# Half-wave exponential horn: length and gain

An exponential horn has a diameter that shrinks by the same fraction in every equal step along its axis. Let $N$ be the diameter of the wide end divided by that of the narrow end. When the horn vibrates lengthwise at frequency $f$ in its half-wave mode, with both ends free, its length and displacement gain are

$$L=\frac{c}{2f}\sqrt{1+\left(\frac{\ln N}{\pi}\right)^2},\qquad G=\left|\frac{u(L)}{u(0)}\right|=N .$$

Here $c=\sqrt{E/\rho}$ is the bar wave speed, with Young's modulus $E$ and density $\rho$. This page derives both formulas twice, lists what each route assumes, and applies them to a model horn at 120 kHz.

## Conventions

The coordinate $x$ runs along the axis from the wide end, $x=0$, to the narrow end, $x=L$. The diameter and the cross-sectional area are

$$d(x)=d_0e^{-\beta x},\qquad S(x)=S_0e^{-2\beta x},\qquad \beta L=\ln N,\qquad N>1 .$$

The factor 2 in the exponent of $S$ comes from $S\propto d^2$. The axial displacement is $u(x)\cos\omega t$ with $\omega=2\pi f$, and a prime means $d/dx$. Two wavenumbers appear:

$$k=\frac{\omega}{c},\qquad k'=\sqrt{k^2-\beta^2}.$$

The half-wave mode is the free-free mode with one displacement node, that is, one cross-section that stays at rest. Both routes find it as the lowest mode of nonzero frequency.

## Route 1: Hamilton's principle and the mode shape

This route starts from energies, obtains a linear differential equation together with its end conditions, and solves it.

**Step 1. Write the action.** At time $t$ the kinetic and elastic energies are

$$T=\tfrac12\sin^2\omega t\int_0^L\rho S\omega^2u^2\,dx,\qquad V=\tfrac12\cos^2\omega t\int_0^L ES\,u'^2\,dx .$$

Integrate $T-V$ over time from $-\pi/(2\omega)$ to $\pi/(2\omega)$. Both $\sin^2\omega t$ and $\cos^2\omega t$ integrate to $\pi/(2\omega)$, so the action is

$$A[u]=\frac{\pi}{4\omega}\int_0^L S\left(\rho\omega^2u^2-E\,u'^2\right)dx .$$

**Step 2. Make it stationary.** Hamilton's principle says that the true motion of a conservative system makes the action stationary against variations that vanish at the initial and final times. The variation $\eta(x)\cos\omega t$ does vanish there, whatever the function $\eta(x)$. Setting the first-order change of $A$ to zero and integrating by parts gives

$$\int_0^L\left[(ESu')'+\rho\omega^2Su\right]\eta\,dx-\Big[ESu'\,\eta\Big]_0^L=0 .$$

Since $\eta$ is arbitrary inside the horn and at its ends, two conditions follow:

$$(Su')'+k^2Su=0,\qquad u'(0)=u'(L)=0 .$$

The end conditions come out of the principle because nothing holds the ends. They state that the axial stress $Eu'$ vanishes there.

**Step 3. Insert the taper.** For the exponential horn $S'/S=-2\beta$, so

$$u''-2\beta u'+k^2u=0 .$$

The coefficients are constant. Differentiating once shows that the strain $s=u'$ obeys the same equation, with the simpler end conditions $s(0)=s(L)=0$.

**Step 4. Remove the first-derivative term.** Put $s=e^{\beta x}w$. Then

$$w''+(k^2-\beta^2)w=0,\qquad w(0)=w(L)=0 .$$

Consider the possible signs of $k^2-\beta^2$.

- If $k<\beta$, the solutions with $w(0)=0$ are multiples of $\sinh\left(x\sqrt{\beta^2-k^2}\right)$. If $k=\beta$, they are multiples of $x$. Neither function vanishes again at $x=L$, so $s=0$ throughout. The equation for $u$ then reduces to $k^2u=0$, which leaves the rigid translation at $k=0$.
- If $k>\beta$, the solutions are multiples of $\sin k'x$, and the condition at $x=L$ requires $k'L=n\pi$ with $n=1,2,3,\dots$

The lowest vibration has $n=1$:

$$k'L=\pi .$$

**Step 5. Recover the displacement.** The differential equation gives $u=(2\beta s-s')/k^2$. With $s$ proportional to $e^{\beta x}\sin k'x$, and with the amplitude at the wide end called $U_0$, this becomes

$$u(x)=U_0e^{\beta x}\left(\cos k'x-\frac{\beta}{k'}\sin k'x\right),$$

$$u'(x)=-U_0\frac{k^2}{k'}e^{\beta x}\sin k'x .$$

Inside the horn, $u=0$ requires $\cot k'x=\beta/k'$. The cotangent falls from $+\infty$ to $-\infty$ as $k'x$ goes from 0 to $\pi$, so there is one node. This is the half-wave mode.

**Step 6. Read off length and gain.** Square $k'L=\pi$ and use $\beta L=\ln N$:

$$k^2L^2=\pi^2+(\ln N)^2 .$$

Substituting $k=2\pi f/c$ and solving for $L$ gives the stated length. At the narrow end $\cos k'L=-1$ and $\sin k'L=0$, hence

$$\frac{u(L)}{u(0)}=-e^{\beta L}=-N .$$

The gain is $N$, and the minus sign says that the two ends move in opposite directions.

## Route 2: force balance and a stiffness ratio

This route starts from the forces on a thin slice. It follows a single ratio along the horn and finds the length from one integral. The mode shape is never solved for.

**Step 1. Write the two first-order laws.** Let $F(x)\cos\omega t$ be the axial force, positive in tension. Hooke's law for the slice and Newton's second law give

$$F=ESu',\qquad F'=-\rho S\omega^2u .$$

**Step 2. Form the ratio.** Define

$$q(x)=\frac{F}{ESu}.$$

It is the force per displacement at a section, divided by $ES$, and has the unit of inverse length. By Hooke's law it also equals $u'/u$. Differentiating the quotient gives

$$q'=\frac{F'}{ESu}-q\frac{S'}{S}-q\frac{u'}{u}=-k^2+2\beta q-q^2 .$$

The right side contains $q$ but not $x$, so the equation separates:

$$dx=-\frac{dq}{D(q)},\qquad D(q)=q^2-2\beta q+k^2=(q-\beta)^2+k^2-\beta^2 .$$

**Step 3. Follow $q$ from one free end to the next.** The wide end is free, so $F=0$ there. The displacement there is not zero, because the two first-order laws started with $F=u=0$ would give no motion anywhere. Therefore $q(0)=0$.

Take $k>\beta$ first. Then $D>0$ for every real $q$, and $q$ falls steadily as $x$ grows:

1. It falls from 0 to $-\infty$, which it reaches where $u=0$. This is the node, at $x=x_0$.
2. Across the node $u$ changes sign while $F$ keeps its sign, so $q$ re-enters at $+\infty$.
3. It falls from $+\infty$ to 0. There $F=0$ again, and the horn can end with a free face.

Now take $0<k\le\beta$. The ratio still falls to $-\infty$ and re-enters at $+\infty$. But $D$ then has a zero at the positive value $q_+=\beta+\sqrt{\beta^2-k^2}$. The distance needed to reach $q_+$ is the integral of $1/D$ up to that zero, which diverges. So $q$ never comes down to 0, and no second free end exists.

**Step 4. Integrate for the length.** For $k>\beta$ the two falls together cover the whole real line once:

$$L=\int_{-\infty}^{\infty}\frac{dq}{(q-\beta)^2+k^2-\beta^2}=\frac{\pi}{\sqrt{k^2-\beta^2}} .$$

Multiply by the root, square, and insert $\beta L=\ln N$. The result is $k^2L^2=\pi^2+(\ln N)^2$, which is the stated length once $k=2\pi f/c$ is put in.

**Step 5. Integrate for the gain.** Since $q=u'/u$, the change of $\ln|u|$ between two sections on the same side of the node is $\int q\,dx$. Stop at $q=-Q$ just before the node and restart at $q=+Q$ just after it, with $Q$ large. At these two sections $|u|=|u'|/Q$. The strain $u'$ is continuous and nonzero at the node, so the ratio of the two values of $|u|$ tends to 1 as $Q\to\infty$, and the gap adds nothing to the logarithm. Therefore

$$\ln G=\lim_{Q\to\infty}\int_{-Q}^{Q}\frac{q\,dq}{D(q)} .$$

Split the numerator as $q=(q-\beta)+\beta$. The first part integrates to

$$\frac12\ln\frac{Q^2-2\beta Q+k^2}{Q^2+2\beta Q+k^2}\;\longrightarrow\;0 ,$$

and the second part is $\beta$ times the integral of Step 4. Hence $\ln G=\beta L=\ln N$, so $G=N$. One sign change of $u$ lies between the ends, so they move in opposite directions, as in Route 1.

## What each route assumes

Both routes share these premises:

- The displacement is axial, uniform over each cross-section, and small enough for linear elasticity.
- The stress is uniaxial and the inertia of sideways motion is left out. This is what makes $\sqrt{E/\rho}$ the wave speed.
- $E$ and $\rho$ are the same everywhere, and there is no loss.
- All cross-sections have the same shape, so $S\propto d^2$, and the diameter is exponential over the full length.
- Both end faces are free of force. A tool or a transducer that exerts an axial force on an end face lies outside this premise.

The routes differ in what they add:

| | Route 1 | Route 2 |
|---|---|---|
| Starting law | Hamilton's principle for a conservative system | Newton's second law and Hooke's law for a slice |
| End conditions | follow from free variations at the ends | imposed as $F=0$ |
| Role of the exponential taper | gives a linear equation with constant coefficients | makes the equation for $q$ free of $x$, so that it separates |
| Role of zero loss | lets the action contain kinetic and elastic energy alone | keeps $q$ real, so that it runs along the real line |
| Treatment of the node | a zero of the solved mode shape | a passage of $q$ through infinity, with $u'$ continuous and nonzero |

Route 1 also delivers the higher modes: $k'L=n\pi$ gives $kL=\sqrt{n^2\pi^2+(\ln N)^2}$ and $u(L)/u(0)=(-1)^nN$. In Route 2 the same modes appear when $q$ runs through the real line $n$ times.

## Where the node and the peak strain lie

The first fall of $q$ in Route 2 gives the node position:

$$x_0=\int_{-\infty}^{0}\frac{dq}{D(q)}=\frac{1}{k'}\arctan\frac{k'}{\beta}=\frac{L}{\pi}\arctan\frac{\pi}{\ln N}.$$

The arctangent is less than $\pi/2$, so the node lies closer to the wide end than to the narrow end.

The strain magnitude from Route 1 is proportional to $e^{\beta x}\sin k'x$. Its derivative vanishes where $\tan k'x=-k'/\beta$, which has one solution inside the horn:

$$x_s=L-x_0 .$$

The strain is zero at both ends, so this stationary point is the maximum. The peak strain and the node are mirror images about the middle of the horn. At $x_s$ the sine equals $k'/k$, and the peak strain is

$$|u'|_{\max}=kU_0e^{\beta x_s}.$$

The strain peaks as far from the narrow end as the displacement node lies from the wide end: at $x/L=$ 0.569 and 0.431 for a horn with $N=$ 2. The curves show the displacement divided by $U_0$ and the strain magnitude divided by $kU_0$ along this horn. The displacement changes sign once and ends at $-N$, while the strain vanishes at both ends.

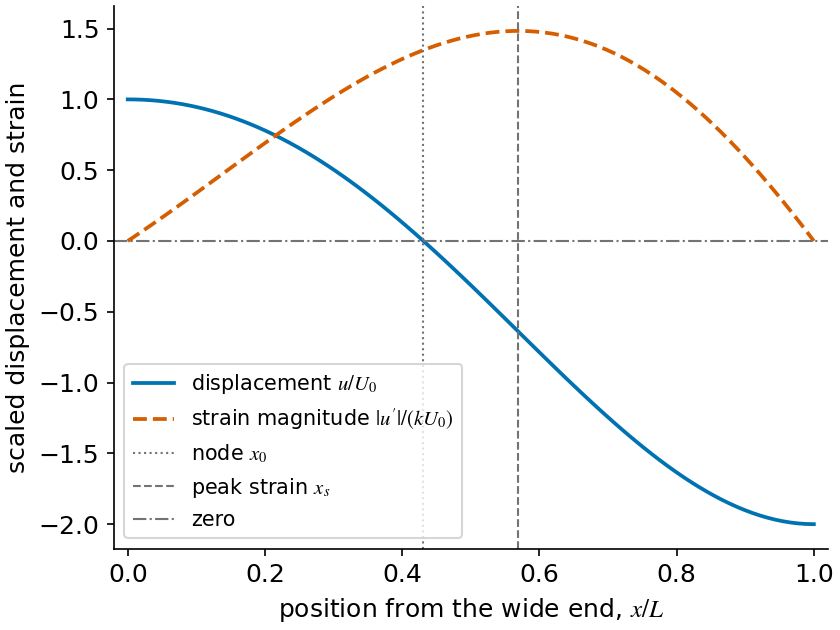

## A model horn at 120 kHz

Take a model aluminium-alloy horn with an assumed bar wave speed of 5000 m/s, a diameter ratio $N=$ 2, and a displacement amplitude of 400 nm at the wide end. The numbers below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Half-wave length of a uniform bar | $c/(2f)$ | 20.83 mm |
| Length factor from the taper | $\sqrt{1+(\ln N/\pi)^2}$ | 1.024 |
| Horn length | $L$ | 21.33 mm |
| Node, from the wide end | $x_0$ | 9.19 mm |
| Peak strain, from the wide end | $x_s$ | 12.1 mm |
| Amplitude at the narrow end | $NU_0$ | 800 nm |
| Peak strain | $kU_0e^{\beta x_s}$ | 8.95 × 10⁻⁵ |

Two slips can be worked out from the same formulas.

**Using the uniform-bar length.** Suppose the horn keeps its diameter ratio but is cut to $c/(2f)$. Solving the length formula for frequency shows that its resonance is higher than intended by the length factor. The model horn would then resonate at 122.9 kHz instead of 120 kHz.

**Reading an area ratio as a diameter ratio.** If a drawing gives the area ratio $R_S=S(0)/S(L)$, then $N=\sqrt{R_S}$ and $\ln N=\tfrac12\ln R_S$. An area ratio of 2 therefore gives a gain of 1.41 and a length of 20.96 mm in this model.